\section*{Arsenic vapour doping: the neutral-solute assumption behind the dimer--tetramer crossover}

A dilute neutral solute in equilibrium with elemental arsenic vapour reaches a concentration that grows as the square root of the arsenic inventory of the gas when dimers dominate, and as the fourth root when tetramers dominate. This tutorial derives that law, marks the step at which the neutrality of the solute enters, and repeats the step for a donor that can ionise. The resulting correction is then evaluated for a model of a silicon ampoule at $1050\,^\circ\mathrm{C}$.

\subsection*{The vapour}

A sealed silicon ampoule of volume $V$ is held at a uniform temperature $T$. We take the gas to be an ideal mixture of $\mathrm{As_2}$ and $\mathrm{As_4}$ in chemical equilibrium, with no other gas species and no condensed arsenic or arsenide phase. With partial pressures $p_2$ and $p_4$, the law of mass action for $\mathrm{As_4}\rightleftharpoons\mathrm{As_2}+\mathrm{As_2}$ reads
\begin{equation}
K=\frac{p_2^2}{p_4},
\end{equation}
where $K$ has the dimension of a pressure and is fixed by the temperature. If the gas holds $N_g$ arsenic atoms, we define the inventory pressure
\begin{equation}
p_T=\frac{N_g k_BT}{V}=2p_2+4p_4 ,
\label{eq:inventory}
\end{equation}
with $k_B$ the Boltzmann constant. This quantity counts atoms and differs from the mechanical pressure $p_2+p_4$. Atoms that have entered the silicon are not counted in $N_g$.

Eliminating $p_4$ gives the quadratic $4p_2^2/K+2p_2=p_T$, whose positive root is
\begin{equation}
p_2=\frac{K}{4}\,(s-1),\qquad s=\sqrt{1+\frac{4p_T}{K}} .
\label{eq:p2}
\end{equation}
For $p_T\ll K$ this reduces to $p_2\simeq p_T/2$, and for $p_T\gg K$ to $p_2\simeq\sqrt{Kp_T}/2$. The share of the gas atoms that is bound in dimers is
\begin{equation}
\theta=\frac{2p_2}{p_T}=\frac{2}{s+1}.
\end{equation}
We define the crossover by $\theta=1/2$, which gives $s=3$, $p_T/K=2$ and $p_2=K/2$. These steps rest on the stoichiometry and the ideal gas law, so they hold equally for $\mathrm{P_4}\rightleftharpoons\mathrm{P_2}+\mathrm{P_2}$ with its own $K$.

\subsection*{Where neutrality enters}

Let $C_s$ be the total arsenic concentration in the silicon just beneath the surface, and take this silicon to be in equilibrium with the vapour. The chemical potential $\mu$ of an arsenic atom is then half that of a dimer,
\begin{equation}
\mu=\frac{1}{2}\mu_2^{\circ}+\frac{k_BT}{2}\ln\frac{p_2}{p_{\mathrm{ref}}},
\label{eq:mu}
\end{equation}
where $\mu_2^{\circ}$ is the chemical potential of the dimer at a reference pressure $p_{\mathrm{ref}}$.

In the solid, arsenic occupies a small fraction of the $N_s$ lattice sites per unit volume and forms no pairs or clusters. Let $\varepsilon$ be the free energy needed to replace a silicon atom, which is returned to the crystal, by a neutral arsenic atom in one of its $g$ degenerate states. Each of these states has the grand-canonical weight $\lambda=\exp[(\mu-\varepsilon)/k_BT]$ relative to a site occupied by silicon. In a dilute solution the concentration of neutral arsenic is therefore
\begin{equation}
C^0=gN_s\lambda\;\propto\;\sqrt{p_2},
\label{eq:neutral}
\end{equation}
where the proportionality follows from Eq.~\eqref{eq:mu}.

The assumption under examination is that all the dissolved arsenic is in this neutral state, $C_s=C^0$. It makes $C_s$ equal to
\begin{equation}
C_H=C_{\mathrm{ref}}\sqrt{\frac{p_2}{p_{\mathrm{ref}}}},
\label{eq:henry}
\end{equation}
with a coefficient $C_{\mathrm{ref}}$ that is fixed by the temperature. We call Eq.~\eqref{eq:henry}, combined with Eq.~\eqref{eq:p2}, the neutral law. Since $p_T=K(s^2-1)/4$, its local exponent is
\begin{equation}
m_0=\frac{d\ln C_H}{d\ln p_T}=\frac{s+1}{4s}.
\label{eq:m0}
\end{equation}
This falls from $1/2$ in the dimer limit, through $1/3$ at the crossover, to $1/4$ in the tetramer limit.

Equations~\eqref{eq:inventory} to \eqref{eq:neutral} do not use the assumption. It enters when $C_s$ is identified with $C^0$, whose statistical weight depends on the gas through $\mu$ and on nothing that changes with doping. An ionised donor has handed an electron to the crystal, so its weight also contains the Fermi level, and the Fermi level moves as donors are added.

\subsection*{Letting the donor ionise}

We replace the assumption by three premises. Arsenic has a single donor level $E_d$ and is either neutral or singly positive. Electrons and holes obey Boltzmann statistics, with band edges, $E_d$ and an intrinsic concentration $n_i$ that do not depend on doping. The silicon in which $C_s$ is defined lies beneath any surface space-charge layer, is electrically neutral, and contains no other charged defects.

Ionising a donor moves an electron from the level $E_d$ to a reservoir at the Fermi level $E_F$. Taking the ionised state as non-degenerate, its weight is $\lambda\exp[(E_d-E_F)/k_BT]$, and its concentration $C^+$ obeys
\begin{equation}
\frac{C^+}{C^0}=\frac{1}{g}\exp\frac{E_d-E_F}{k_BT}.
\end{equation}
We measure the Fermi level from its intrinsic position $E_i$ and write
\begin{equation}
\delta=\frac{E_F-E_i}{k_BT},\qquad u=e^{\delta}.
\end{equation}
The electron concentration is then $n=n_iu$, the hole concentration is $n_i/u$, and
\begin{equation}
\frac{C^+}{C^0}=\frac{\nu}{u},\qquad
\nu=\frac{1}{g}\exp\frac{E_d-E_i}{k_BT}.
\label{eq:ratio}
\end{equation}
At infinite dilution $u=1$, and the ionised fraction of the arsenic is
\begin{equation}
f=\frac{\nu}{1+\nu}.
\end{equation}
The neutral solute is the case $f=0$, and a fully ionised donor is the limit $f\to1$.

If the Fermi level stayed at $E_i$, the total concentration would be $(1+\nu)C^0$, which is still proportional to $\sqrt{p_2}$. Ionisation at a fixed Fermi level thus changes the coefficient of the neutral law and leaves its exponents as they are. From here on $C_H$ stands for $(1+\nu)C^0$, and $C_{\mathrm{ref}}$ in Eq.~\eqref{eq:henry} is the corresponding coefficient. With this convention the neutral law has the correct low-pressure limit, and every correction below is measured from it. The two populations are
\begin{equation}
C^0=(1-f)\,C_H,\qquad C^+=f\,C_H\,e^{-\delta}.
\label{eq:populations}
\end{equation}

Charge neutrality requires the electron concentration minus the hole concentration to equal $C^+$. Dividing this condition by $n_i$ gives
\begin{equation}
2\sinh\delta=x\,e^{-\delta},\qquad x=\frac{fC_H}{n_i}.
\label{eq:charge}
\end{equation}
The control parameter $x$ compares the donor charge predicted at a fixed Fermi level with the intrinsic carrier concentration. For $f>0$, Eq.~\eqref{eq:henry} turns it into a ratio of pressures,
\begin{equation}
x=\sqrt{\frac{p_2}{p_*}},\qquad
p_*=p_{\mathrm{ref}}\left(\frac{n_i}{fC_{\mathrm{ref}}}\right)^2 .
\label{eq:pstar}
\end{equation}
The problem now has two pressure scales: $K$, set by the gas, and $p_*$, set by the solid.

\subsection*{The first correction}

For $x\ll1$, Eq.~\eqref{eq:charge} gives $\delta=x/2$ to first order. Adding the two populations of Eq.~\eqref{eq:populations} and expanding the exponential gives $C_s\simeq C_H(1-f\delta)$, that is,
\begin{equation}
C_s\simeq C_H\left(1-\frac{fx}{2}\right)
=C_H\left(1-\frac{f^2C_H}{2n_i}\right).
\label{eq:first}
\end{equation}
The correction is negative because the donors already dissolved raise the Fermi level, which raises the free-energy cost of adding the next electron. One factor of $f$ appears because the ionised fraction supplies the charge that moves the Fermi level. The second appears because the same fraction responds to that movement. The factor $1/2$ arises because, to first order, half of the donor charge is balanced by added electrons and half by removed holes.

Inserting the two limits of Eq.~\eqref{eq:p2} expresses the relative correction through the inventory:
\begin{equation}
\frac{C_s-C_H}{C_H}\simeq
\begin{cases}
-\dfrac{f}{2}\left(\dfrac{p_T}{2p_*}\right)^{1/2}, & p_T\ll K,\\
-\dfrac{f}{2}\left(\dfrac{Kp_T}{4p_*^2}\right)^{1/4}, & p_T\gg K.
\end{cases}
\end{equation}
Both forms require $x\ll1$. This condition compares the doping with $n_i$, whereas diluteness compares it with $N_s$. A solution can therefore be dilute on the lattice and still lie outside the range of the neutral law.

\subsection*{The correction to all orders}

Equation~\eqref{eq:charge} reads $u-1/u=x/u$. Multiplying by $u$ gives $u^2=1+x$, so that
\begin{equation}
n=n_i\sqrt{1+x},\qquad E_F-E_i=\frac{k_BT}{2}\ln(1+x).
\label{eq:n}
\end{equation}
The ratio of the concentration to its neutral-law value follows from Eq.~\eqref{eq:populations}:
\begin{equation}
R=\frac{C_s}{C_H}=1-f+\frac{f}{\sqrt{1+x}}.
\label{eq:R}
\end{equation}
It decreases from 1 at $x=0$ towards $1-f$ at large $x$. Its expansion is $R=1-fx/2+3fx^2/8-\dots$, which reproduces Eq.~\eqref{eq:first}. The second derivative of $(1+x)^{-1/2}$ lies between 0 and $3/4$ for $x\ge0$, so Taylor's theorem bounds the error of the first correction:
\begin{equation}
0\le R-\left(1-\frac{fx}{2}\right)\le\frac{3}{8}fx^2 .
\label{eq:bound}
\end{equation}
The neutral law is thus an upper bound on $C_s$, and the first-order result is a lower bound.

Equation~\eqref{eq:R} also gives the range in which the neutral law meets a chosen tolerance. For $\eta<f$, the shortfall $1-R$ stays below $\eta$ as long as $x$ is less than
\begin{equation}
x_\eta=\left(1-\frac{\eta}{f}\right)^{-2}-1 .
\label{eq:tolerance}
\end{equation}
Any value of $x$ is converted to an inventory by putting $p_2=p_*x^2$ into the quadratic for the gas:
\begin{equation}
p_T=2p_*x^2+\frac{4p_*^2}{K}\,x^4 .
\label{eq:inverse}
\end{equation}

\subsection*{What happens to the exponents}

By the chain rule, the local exponent of $C_s$ is the product of a factor from the gas and a factor from the solid,
\begin{equation}
m=\frac{d\ln C_s}{d\ln p_T}=m_0\,\sigma,\qquad
\sigma=\frac{d\ln C_s}{d\ln C_H}.
\label{eq:m}
\end{equation}
Since $x$ is proportional to $C_H$, we have $\sigma=1+d\ln R/d\ln x$. Differentiating Eq.~\eqref{eq:R} gives
\begin{equation}
\sigma=1-\frac{w}{2}\,\frac{x}{1+x},\qquad
w=\frac{C^+}{C_s}=\frac{\nu}{u+\nu},
\label{eq:sigma}
\end{equation}
where $w$ is the ionised fraction at the actual Fermi level. Both $w$ and $x/(1+x)$ lie between 0 and 1, so $m$ lies between $m_0/2$ and $m_0$. To first order in $x$, $m\simeq m_0(1-fx/2)$.

For a fully ionised donor, $w=1$ and $\sigma$ tends to $1/2$ at large $x$, where $C_s\simeq\sqrt{n_iC_H}$. If $p_*\ll K$, the exponent then passes through three regimes as the inventory rises. It is $1/2$ for $p_T\ll p_*$, it is $1/4$ for $p_*\ll p_T\ll K$, and it is $1/8$ for $p_T\gg K$. In the middle regime the fourth-root law holds in a gas made of dimers, so an exponent of $1/4$ does not by itself imply tetramers.

For $0<f<1$, the rising Fermi level returns donors to the neutral state, $w$ falls, and $\sigma$ climbs back towards 1 when $u\gg\nu$. Writing $x/(1+x)=1-u^{-2}$ in Eq.~\eqref{eq:sigma} and differentiating gives
\begin{equation}
\frac{d\sigma}{du}=\frac{\nu\,(u^3-3u-2\nu)}{2u^3(u+\nu)^2}.
\label{eq:dsigma}
\end{equation}
The cubic in the numerator is negative at $u=1$ and increases for $u>1$. Hence $\sigma$ has a single minimum, at the root of $u^3-3u=2\nu$.

\subsection*{Size of the correction in the ampoule}

Take an ampoule of volume $100\ \mathrm{cm^3}$ at $1050\,^\circ\mathrm{C}$, where $k_BT=114$ meV, and an arsenic atomic mass of $74.92$ amu. Four parameters are assumed for this temperature: the equilibrium constant $K=4$ kPa, the intrinsic concentration $n_i=10^{19}\ \mathrm{cm^{-3}}$, the ionised fraction at infinite dilution $f=0.9$, and the coefficient $C_{\mathrm{ref}}=10^{20}\ \mathrm{cm^{-3}}$ at $p_{\mathrm{ref}}=100$ Pa. They define a model of arsenic in silicon, and all the numbers that follow belong to that model.

These values give $\nu=9.0$ and $p_*=1.23$ Pa. The gas crossover lies at $p_T=8.0$ kPa, which corresponds to $5.45$ mg of arsenic in the vapour. Because $p_*$ is less than a thousandth of $K$, the solid leaves the neutral law well before the gas reaches its crossover. The table follows from Eqs.~\eqref{eq:p2}, \eqref{eq:henry}, \eqref{eq:R} and \eqref{eq:m}; its sixth row is the crossover.

\begin{center}
\begin{tabular}{rcccccc}
\hline
$p_T$ (Pa) & $\theta$ & $C_H/n_i$ & $C_s/n_i$ & $R$ & $m_0$ & $m$\\
\hline
$0.1$ & $1.000$ & $0.224$ & $0.206$ & $0.921$ & $0.500$ & $0.463$\\
$1$ & $1.000$ & $0.707$ & $0.568$ & $0.804$ & $0.500$ & $0.415$\\
$10$ & $0.998$ & $2.23$ & $1.38$ & $0.619$ & $0.499$ & $0.359$\\
$100$ & $0.976$ & $6.99$ & $3.03$ & $0.433$ & $0.488$ & $0.326$\\
$1000$ & $0.828$ & $20.4$ & $6.20$ & $0.305$ & $0.427$ & $0.291$\\
$8000$ & $0.500$ & $44.7$ & $10.7$ & $0.240$ & $0.333$ & $0.238$\\
$50000$ & $0.246$ & $78.4$ & $16.2$ & $0.206$ & $0.285$ & $0.213$\\
\hline
\end{tabular}
\end{center}

In the first row $x=0.201$, and the first correction lowers the concentration by $9.06\,\%$. The closed form gives $7.88\,\%$. The difference is within the bound of $1.37$ percentage points set by Eq.~\eqref{eq:bound}. For a tolerance of $10\,\%$, Eqs.~\eqref{eq:tolerance} and \eqref{eq:inverse} give $x_\eta=0.266$ and limit the neutral law to inventories below $0.174$ Pa.

At the crossover $x=40.2$. Here $fx/2$ exceeds 1, so the first-order expression would give a negative concentration and Eq.~\eqref{eq:R} is needed. The Fermi level stands $212$ meV above $E_i$, and the ionised fraction has dropped to $w=0.584$. The neutral law predicts $4.47 \times 10^{20}\ \mathrm{cm^{-3}}$, while the corrected concentration is $1.07 \times 10^{20}\ \mathrm{cm^{-3}}$. The neutral law is too high by a factor of $4.16$, and the local exponent is $0.238$ in place of $1/3$.

The dependence of this result on the assumed parameters runs through $f$ and the crossover value $x=\sqrt{K/(2p_*)}$. Reducing $C_{\mathrm{ref}}/n_i$ tenfold changes $R$ at the crossover from $0.240$ to $0.501$, and reducing $K$ tenfold changes it to $0.343$. With the other parameters unchanged, $f=1/2$ gives $R=0.603$ and $f=1$ gives $R=0.148$. For the neutral law to stay within $10\,\%$ up to the crossover at $f=0.9$, the ratio $C_{\mathrm{ref}}/n_i$ would have to be smaller by a factor of $152$.

\subsection*{Consequences for setting and reading the inventory}

To find the inventory for a target concentration, combine the neutrality condition $C^+=n_i(u-1/u)$ with Eq.~\eqref{eq:ratio}:
\begin{equation}
\frac{C_s}{n_i}=\left(u-\frac{1}{u}\right)\left(1+\frac{u}{\nu}\right).
\end{equation}
The right side rises monotonically from zero at $u=1$, so each target has one root. That root gives $x=u^2-1$, and Eq.~\eqref{eq:inverse} gives $p_T$. For a target of $5 \times 10^{19}\ \mathrm{cm^{-3}}$ in the model, $u=3.78$ and $p_T=486$ Pa, or $0.331$ mg of arsenic in the vapour. The neutral law calls for $50.6$ Pa, or $0.0345$ mg, which is too little by a factor of $9.60$.

The correction also affects a value of $K$ inferred from doping data. Under the neutral law, the exponent equals $1/3$ at $p_T/K=2$. In the model, Eq.~\eqref{eq:dsigma} places the minimum of $\sigma$ at $u=3$, where $\sigma=0.667$ and $p_T=164$ Pa. Below that inventory both $m_0$ and $\sigma$ fall as $p_T$ rises, and their product passes through $1/3$ at $p_T=51.9$ Pa. At this point $98.7\,\%$ of the gas atoms are still in dimers. Reading it as the gas crossover would underestimate $K$ by a factor of $154$.

The exponent $m$ falls through $1/3$ while the neutral-law exponent $m_0$ is still close to $1/2$, as the plot of both against $p_T$ shows for the model with $f=0.9$, $K=4$ kPa and $p_*=1.23$ Pa. The curve of $m_0$ reaches $1/3$ only at the gas crossover and then levels off at $1/4$. For a fully ionised donor with the same $K$ and $C_{\mathrm{ref}}/n_i$, the exponent drops earlier still and tends to $1/8$.

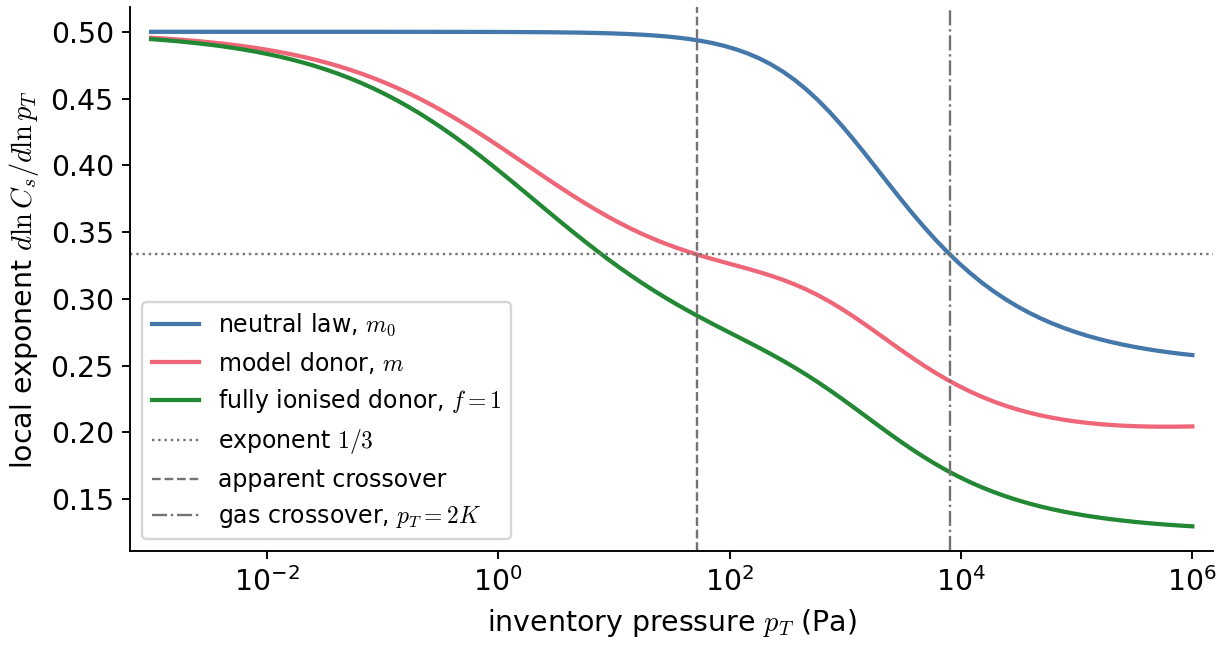

The two scales can be separated through the electron concentration at the process temperature. Equation~\eqref{eq:n} gives
\begin{equation}
n^2-n_i^2=f\,n_i\,C_H\;\propto\;\sqrt{p_2},
\end{equation}
so this combination has the exponent $m_0$ of Eq.~\eqref{eq:m0} for every $f>0$. With $x=(n/n_i)^2-1$, Eq.~\eqref{eq:inverse} shows that $p_T/x^2$ is a linear function of $x^2$, with intercept $a=2p_*$ and slope $b=4p_*^2/K$. The equilibrium constant is then $K=a^2/b$, whatever the values of $f$ and $C_{\mathrm{ref}}$.

These results hold for an ideal gas of dimers and tetramers in equilibrium with a dilute, unclustered solution of a single-level donor in electrically neutral silicon, with Boltzmann carriers and doping-independent energy levels. Under these premises the change from $p_T^{1/2}$ to $p_T^{1/4}$ around $p_T/K=2$ describes $C^0$ and $n^2-n_i^2$ at any $x$. It describes the total concentration $C_s$ when $x\ll1$, with the relative first correction $-f^2C_H/(2n_i)$.